# Lieb's bound for an atom: a wrong attempt that forbids H⁻, and its repair

**The attempt in section 2 is wrong, and so is its answer, that a proton cannot hold two electrons.** I go wrong there by dropping the Hamiltonian $H_{N-1}$ of the $N-1$ electrons that remain when one is singled out. The false lines carry the labels W1 to W3. Equations with plain numbers are sound, and I reuse them in the repair.

## 1. Conventions and the starting identity

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in bohr and energies in hartree. The nucleus is a fixed point charge $Z>0$ at the origin. The electrons are non-relativistic, interact by Coulomb forces and feel no external field:

$$H_N=\sum_{i=1}^{N}\left(\frac{p_i^2}{2}-\frac{Z}{r_i}\right)+\sum_{i<j}\frac{1}{r_{ij}},$$

with $r_i=|\mathbf x_i|$ and $r_{ij}=|\mathbf x_i-\mathbf x_j|$. The operator acts on functions antisymmetric under exchange of positions and spins together, and inner products include the spin sums. I write $E_N$ for the bottom of its spectrum, so that $E_1=-Z^2/2$, and I set $H_0=0$ and $E_0=0$.

Suppose that $\psi$ is a normalised ground state, $H_N\psi=E_N\psi$, which decays fast enough for the weighted integrals below to be finite. The spin-summed density $|\psi|^2$ is symmetric in the positions, so all electrons have the same mean radius $\bar r=\langle r_N\rangle$.

I single out electron $N$:

$$H_N=H_{N-1}+\frac{p_N^2}{2}-\frac{Z}{r_N}+\sum_{j<N}\frac{1}{r_{jN}}.$$

Now I multiply $(H_N-E_N)\psi=0$ by $r_N\psi^*$, integrate and take the real part. The weight $r_N$ cancels the denominator of the nuclear attraction, which becomes the constant $-Z$. What is left is the identity

$$Z=K+R+B,\tag{1}$$

where

$$K=\tfrac12\,\mathrm{Re}\,\langle r_N\psi,\,p_N^2\psi\rangle,\qquad R=\sum_{j<N}\left\langle\frac{r_N}{r_{jN}}\right\rangle,\qquad B=\langle\psi,\,r_N(H_{N-1}-E_N)\psi\rangle .$$

The term $B$ is real because $H_{N-1}$ does not act on $\mathbf x_N$ and therefore commutes with $r_N$.

**The kinetic term.** Take a bounded, decaying function $f(\mathbf x)$ and use $\nabla r=\hat{\mathbf r}$ and $\nabla\cdot\hat{\mathbf r}=2/r$. Two integrations by parts give

$$\mathrm{Re}\int r f^*(-\nabla^2 f)\,d^3x=\int\left(r|\nabla f|^2+\tfrac12\hat{\mathbf r}\cdot\nabla|f|^2\right)d^3x=\int\left(r|\nabla f|^2-\frac{|f|^2}{r}\right)d^3x .$$

On the other hand,

$$\frac{|\nabla(rf)|^2}{r}=r|\nabla f|^2+\frac{|f|^2}{r}+\hat{\mathbf r}\cdot\nabla|f|^2,$$

and the last term integrates to $-2\int|f|^2/r\,d^3x$. The two integrals are thus equal. I apply this to the dependence of $\psi$ on $\mathbf x_N$ and integrate over everything else:

$$K=\frac12\int\frac{|\nabla_N(r_N\psi)|^2}{r_N}>0.\tag{2}$$

This is the positivity of the symmetrised product of $r$ and $p^2$. The inequality is strict, because $K=0$ would make $\psi$ proportional to $1/r_N$, which cannot be normalised.

**The repulsion term.** By the symmetry of the density, $\langle r_N/r_{jN}\rangle=\langle r_j/r_{jN}\rangle$. I average the two forms and use the triangle inequality $r_j+r_N\ge r_{jN}$:

$$R=\frac12\sum_{j<N}\left\langle\frac{r_j+r_N}{r_{jN}}\right\rangle\ge\frac{N-1}{2}.\tag{3}$$

Putting (2) and (3) into (1), I have $Z>(N-1)/2+B$, or

$$N<2Z+1-2B.\tag{4}$$

It remains to deal with $B$.

## 2. The wrong attempt

My faulty reasoning runs as follows. The operator $H_{N-1}$ contains no coordinate of the electron I am studying. I therefore treat the other $N-1$ electrons as spectators, strike their Hamiltonian out of $B$, and take "bound" to mean that the energy is negative, $E_N<0$. I never compare $E_N$ with $E_{N-1}$. This gives

$$B=-E_N\,\bar r=|E_N|\,\bar r\qquad\text{(wrong)}.\tag{W1}$$

The term is positive, and (4) becomes

$$N<2Z+1-2|E_N|\,\bar r\qquad\text{(wrong)}.\tag{W2}$$

I try this on the hydrogen atom, where $Z=1$, $|E_1|=1/2$ and $\bar r=3/2$. It reads $1<3/2$, which is true, so I carry on.

To use (W2) for more electrons I need a lower bound on $\bar r$. The hydrogenic ground-state energy gives $p^2/2-\lambda/r\ge-\lambda^2/2$ for any $\lambda>0$. Taking the expectation value for electron $N$ and choosing $\lambda=\langle1/r_N\rangle$, I find $\langle1/r_N\rangle^2\le\langle p_N^2\rangle$. The virial theorem for an eigenstate of a Coulomb Hamiltonian sets the total kinetic energy equal to $|E_N|$, so $\langle p_N^2\rangle=2|E_N|/N$. Finally, the Cauchy–Schwarz inequality gives $\bar r\,\langle1/r_N\rangle\ge1$. Together these yield the sound estimate

$$\bar r\ge\sqrt{\frac{N}{2|E_N|}}.\tag{5}$$

With it, (W2) turns into

$$N<2Z+1-\sqrt{2N|E_N|}\qquad\text{(wrong)}.\tag{W3}$$

For two electrons I bound $|E_2|$ from below with a trial state: both electrons in one orbital proportional to $e^{-\zeta r}$, with the spins in a singlet. The kinetic energy is $\zeta^2$ and the attraction is $-2Z\zeta$. The repulsion is $5\zeta/8$, the case $a=b=\zeta$ of the integral $J$ in section 3. For $Z>5/16$ the sum is least at $\zeta=Z-5/16>0$, so the variational principle gives

$$E_2\le-\left(Z-\tfrac{5}{16}\right)^2.$$

For $Z=1$ this means $\sqrt{|E_2|}\ge11/16$. Then (W3) with $N=2$ demands

$$2<3-\frac{11}{8}=\frac{13}{8},$$

which is false. For $Z=1$ and $N\ge3$, (W2) fails at once, since its right side is below 3.

**Wrong answer:** neither H⁻ nor H²⁻ has a bound ground state, and a proton holds at most one electron.

## 3. The symptom: H⁻ is bound

I can test a claim of non-existence by constructing the state. For this I use the Hunziker–van Winter–Zhislin (HVZ) theorem, which for the Hamiltonian above says that the essential spectrum of $H_N$ is the half-line starting at $E_{N-1}$. Hence $E_N\le E_{N-1}$, and if

$$E_N<E_{N-1},\tag{6}$$

then $E_N$ is an isolated eigenvalue. By the Combes–Thomas theorem its eigenfunctions decay exponentially, so they meet the premise of section 1. Inequality (6) is the binding condition. A single two-electron trial state with energy below $E_1=-1/2$ therefore refutes my answer.

I give the two electrons different orbitals. With $\varphi_a=(a^3/\pi)^{1/2}e^{-ar}$, I take a spin singlet with the normalised spatial part

$$\Phi=\frac{\varphi_a(r_1)\varphi_b(r_2)+\varphi_b(r_1)\varphi_a(r_2)}{\sqrt{2(1+S^2)}},\qquad S=\langle\varphi_a,\varphi_b\rangle=\frac{8(ab)^{3/2}}{(a+b)^3}.$$

The one-electron integrals follow from $\tfrac12p^2\varphi_b=(b/r-b^2/2)\varphi_b$ and $\int_0^\infty r^ne^{-\sigma r}dr=n!/\sigma^{n+1}$. For $h=p^2/2-Z/r$ they are

$$h_{ab}=\langle\varphi_a,h\varphi_b\rangle=\frac S2\,\bigl[ab-Z(a+b)\bigr],\qquad h_{aa}=\frac{a^2}{2}-Za .$$

The unit charge cloud $\varphi_a^2$ has the potential $[1-(1+ar)e^{-2ar}]/r$. Averaging this over $\varphi_b^2$ gives the direct integral $J$. The product $\varphi_a\varphi_b$ is $S$ times a unit cloud of the same shape with orbital exponent $(a+b)/2$, so the exchange integral $X$ follows from $J$ at equal exponents:

$$J=\frac{ab\,(a^2+3ab+b^2)}{(a+b)^3},\qquad X=\frac{5}{16}(a+b)\,S^2 .$$

The trial energy is

$$E_\Phi=\frac{h_{aa}+h_{bb}+2Sh_{ab}+J+X}{1+S^2}.\tag{7}$$

I set $Z=1$, fix the difference $a-b$ at an assumed value of 0.75, which is a parameter of this model state, and minimise (7) over $b$. The minimum lies at $b=$ 0.286 and $a=$ 1.036, where $E_\Phi=$ −0.5133 hartree.

This is below $-1/2$ by 0.0133 hartree, or 0.362 eV. Since $E_2\le E_\Phi$, condition (6) holds, and H⁻ has a bound ground state whose detachment energy is at least that large. The attempt has forbidden a state that exists.

A shallow dip below the threshold $E_1=-1/2$ is what proves binding in the plot of the trial energy (7) against the mean exponent $(a+b)/2$, drawn for $Z=1$ and $a-b=$ 0.75. The second curve, with $a=b=\zeta$, belongs to the one-orbital state of section 2 and gets no lower than −0.473 hartree. Both curves are negative throughout, but only the one with two different orbitals crosses the threshold and so establishes (6).

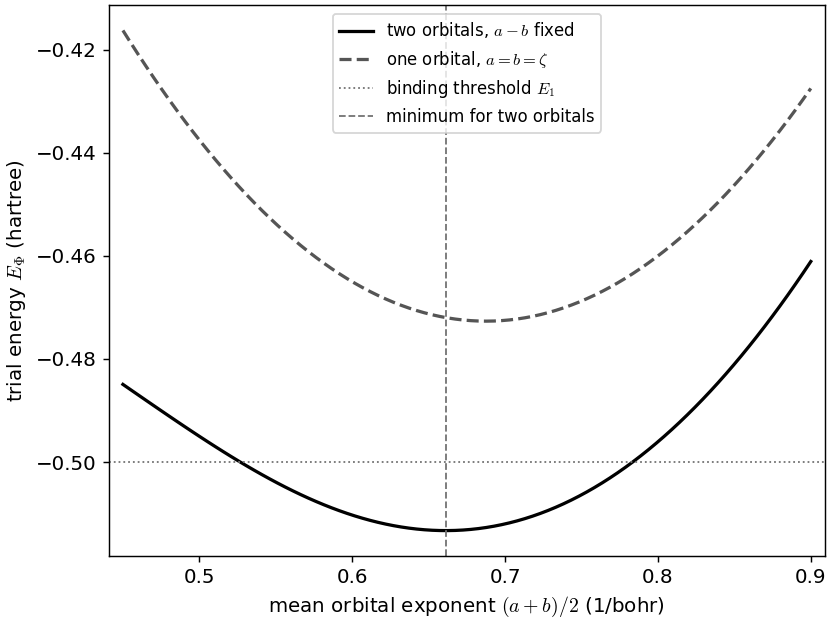

## 4. The faulty line

To locate the fault I take a case in which every term of (1) has a closed form. I switch off the repulsion and put two electrons in the orbital $\varphi_Z$ with opposite spins. Then $R=0$, $E_2=-Z^2$ and $\bar r=3/(2Z)$, and (2) gives

$$K=2Z^3\int_0^\infty r\,(1-Zr)^2e^{-2Zr}\,dr=\frac Z4 .$$

The remaining electron is in an eigenstate of $H_1$ with energy $-Z^2/2$. From the definition of $B$,

$$B=\left(-\frac{Z^2}{2}+Z^2\right)\frac{3}{2Z}=\frac{3Z}{4},$$

and $K+R+B=Z$, as (1) requires. Line (W1) instead gives $B=3Z/2$, twice the true value, and turns (1) into the false statement $Z=7Z/4$.

**The faulty line is (W1).** The fact that $H_{N-1}$ contains no coordinate of electron $N$ makes it commute with $r_N$, but does not make it vanish. I dropped the term $\langle\psi,r_NH_{N-1}\psi\rangle$, which is negative in this example. In doing so I credited one electron with $|E_N|$, the energy needed to take the whole ion apart. The energy needed to remove that one electron is

$$I_N=E_{N-1}-E_N ,$$

and the binding condition (6) is the statement $I_N>0$.

The substitute that I used, $E_N<0$, says nothing about binding. The HVZ theorem gives $E_N\le E_{N-1}\le\dots\le E_1<0$ for every $N\ge1$, whether or not the last electron is held.

This also explains why my check on the hydrogen atom passed. For $N=1$ there are no remaining electrons, $H_0=0$ and $I_1=|E_1|$, so (W1) is correct in that case and the check could not reveal the slip.

Restoring $H_{N-1}$ but using only $E_N<0$ in place of a comparison with $E_{N-1}$ does not finish the job either. If I use $H_{N-1}\ge E_{N-1}$ together with $E_N<0$, I get $B>-|E_{N-1}|\,\bar r$, and (4) gives

$$N<2Z+1+2|E_{N-1}|\,\bar r .$$

This inequality is true, but for $Z=1$ and $N=3$ its right side exceeds 3 whatever the value of $\bar r$, so it cannot exclude H²⁻. To fix the sign of $B$, I have to keep the two energies together and compare them.

## 5. The mended derivation

I now assume the binding condition (6). By the theorems quoted in section 3, a normalised, exponentially decaying ground state $\psi$ exists, and equations (1) to (4) apply to it.

I freeze the position $\mathbf x_N$ and the spin $s_N$ of the chosen electron. As a function of the other variables, $\psi$ is still antisymmetric, so it is an admissible, unnormalised trial function for $H_{N-1}$. Let a prime denote the inner product over those $N-1$ electrons. The variational principle gives

$$\langle\psi,H_{N-1}\psi\rangle'\ge E_{N-1}\,\langle\psi,\psi\rangle'$$

for almost every $\mathbf x_N$ and for each $s_N$. This step does not require the remaining electrons to be in their own ground state.

I subtract $E_N\langle\psi,\psi\rangle'$ from both sides and multiply by $r_N$, which is non-negative and so preserves the inequality. Integration over $\mathbf x_N$ and summation over $s_N$ then give the line that replaces (W1):

$$B\ge(E_{N-1}-E_N)\,\bar r=I_N\,\bar r>0.\tag{8}$$

The last inequality follows from the binding condition. Inserting (8) into (4), I obtain

$$N<2Z+1-2I_N\,\bar r,\tag{9}$$

and hence Lieb's bound,

$$\boxed{\,N<2Z+1\,}\tag{10}$$

It holds for non-relativistic electrons with Coulomb interactions around one fixed point nucleus, with no external field, whenever $E_N<E_{N-1}$. For integer $Z$ it says $N\le2Z$, so a negative ion carries at most $Z$ extra electrons.

For hydrogen, (10) reads $N<3$.

- **H⁻ is allowed.** The value $N=2$ satisfies the bound. The bound is a necessary condition for binding, and the existence of the ion comes from the trial state of section 3.
- **H²⁻ is excluded.** The value $N=3$ would require $3<3$, so the strictness of the inequality decides this case. Condition (6) fails for every $N\ge3$, and with $E_N\le E_{N-1}$ it follows that $E_N=E_2$ for all such $N$. A third electron cannot lower the energy below that of H⁻.

## 6. The size of the error for hydrogen

I call the right sides of (9) and (W2) the mended and the faulty ceiling on $N$, and write them as $C$ and $C_{\mathrm W}$. Since $|E_N|-I_N=|E_{N-1}|$, their difference is

$$C-C_{\mathrm W}=2|E_{N-1}|\,\bar r.\tag{11}$$

For H⁻ the remaining system is a hydrogen atom. The slip overstates the removal energy by $|E_1|=$ 0.5 hartree, or 13.6 eV, and the gap (11) equals $\bar r$ in bohr.

**In the true ground state.** Dropping the positive repulsion shows that $E_2\ge-1$, so (5) gives $\bar r\ge1$. The faulty ceiling is therefore too low by at least one electron. The mended ceiling lies between 2 and 3, because H⁻ is bound and satisfies (9). A loss of one electron or more pushes it below 2, which is how H⁻ came to be forbidden.

**In the trial state.** To get a number for each term I use $\Phi$ from section 3. Although $\Phi$ is not an eigenstate, it obeys identity (1), with $E_\Phi$ in place of $E_2$. The reason is that raising both $a$ and $b$ by $\epsilon$ multiplies the function by $e^{-\epsilon(r_1+r_2)}$, apart from normalisation. Therefore

$$\frac{dE_\Phi}{d\epsilon}=-2\,\mathrm{Re}\,\langle(r_1+r_2)\Phi,(H_2-E_\Phi)\Phi\rangle=-4\,(K+R+B-Z).$$

I minimised along this very direction, so the derivative vanishes and (1) holds.

I need two more one-electron integrals, those of $r$ and of the symmetrised kinetic operator $k=(rp^2+p^2r)/4$:

$$\rho_{ab}=\langle\varphi_a,r\varphi_b\rangle=\frac{3S}{a+b},\qquad k_{ab}=\langle\varphi_a,k\varphi_b\rangle=S\,\frac{4ab-a^2-b^2}{4(a+b)} .$$

Their diagonal values are $\rho_{aa}=3/(2a)$ and $k_{aa}=a/4$. In terms of them,

$$\bar r=\frac{\rho_{aa}+\rho_{bb}+2S\rho_{ab}}{2(1+S^2)},\qquad K=\frac{k_{aa}+k_{bb}+2Sk_{ab}}{2(1+S^2)},$$

$$B=\frac{h_{aa}\rho_{bb}+h_{bb}\rho_{aa}+2h_{ab}\rho_{ab}}{2(1+S^2)}-E_\Phi\,\bar r .$$

The fraction in $B$ is the term that (W1) dropped.

For $R$, let $r_>$ and $r_<$ be the larger and the smaller of the two radii. The state has no angular dependence, and the angular average of $1/r_{12}$ is $1/r_>$. I put $r_<=t\,r_>$ in (3) and integrate over $r_>$, which leaves

$$R=\frac{\int_0^1(1+t)\,w(t)\,dt}{2\int_0^1w(t)\,dt},\qquad w(t)=t^2\left[\frac{1}{(2at+2b)^6}+\frac{1}{(2bt+2a)^6}+\frac{2}{(a+b)^6(1+t)^6}\right].$$

At the minimum I find $\bar r=$ 3.09 bohr, with $K=$ 0.127, $R=$ 0.697 and $B=$ 0.176. The three terms add up to $Z=1$. These figures, and those in the table, belong to the model state $\Phi$.

| Quantity in the state $\Phi$ | Faulty | Mended |
|---|---|---|
| Energy assigned to the chosen electron | $-E_\Phi$ | $E_1-E_\Phi$ |
| Its value in hartree | 0.513 | 0.0133 |
| Its value in eV | 14.0 | 0.362 |
| Its product with $\bar r$ | 1.59 | 0.0411 |
| Ceiling on $N$ | −0.171 | 2.92 |
| Is $N=2$ admitted? | no | yes |

The mended lower bound, 0.0411, lies below the actual value of $B$, as (8) requires. The faulty value, 1.59, is 9.0 times the actual one, because the dropped term amounts to −1.41. It exceeds $Z=1$ by itself, so it could not satisfy (1) with positive $K$ and $R$.

The mended ceiling exceeds the electron number by $C-2=$ 0.918. By (1), this margin is twice the sum of what I gave away in the three inequalities: $K=$ 0.127 in (2), $R-\tfrac12=$ 0.197 in (3), and $B-(E_1-E_\Phi)\bar r=$ 0.135 in (8).

The slip lowers the ceiling by 3.09 electrons in this state, which is more than that margin. It thereby makes the largest number of electrons bound by a proton come out as 1, whereas the bound (10) and the trial energy (7) together fix it at 2.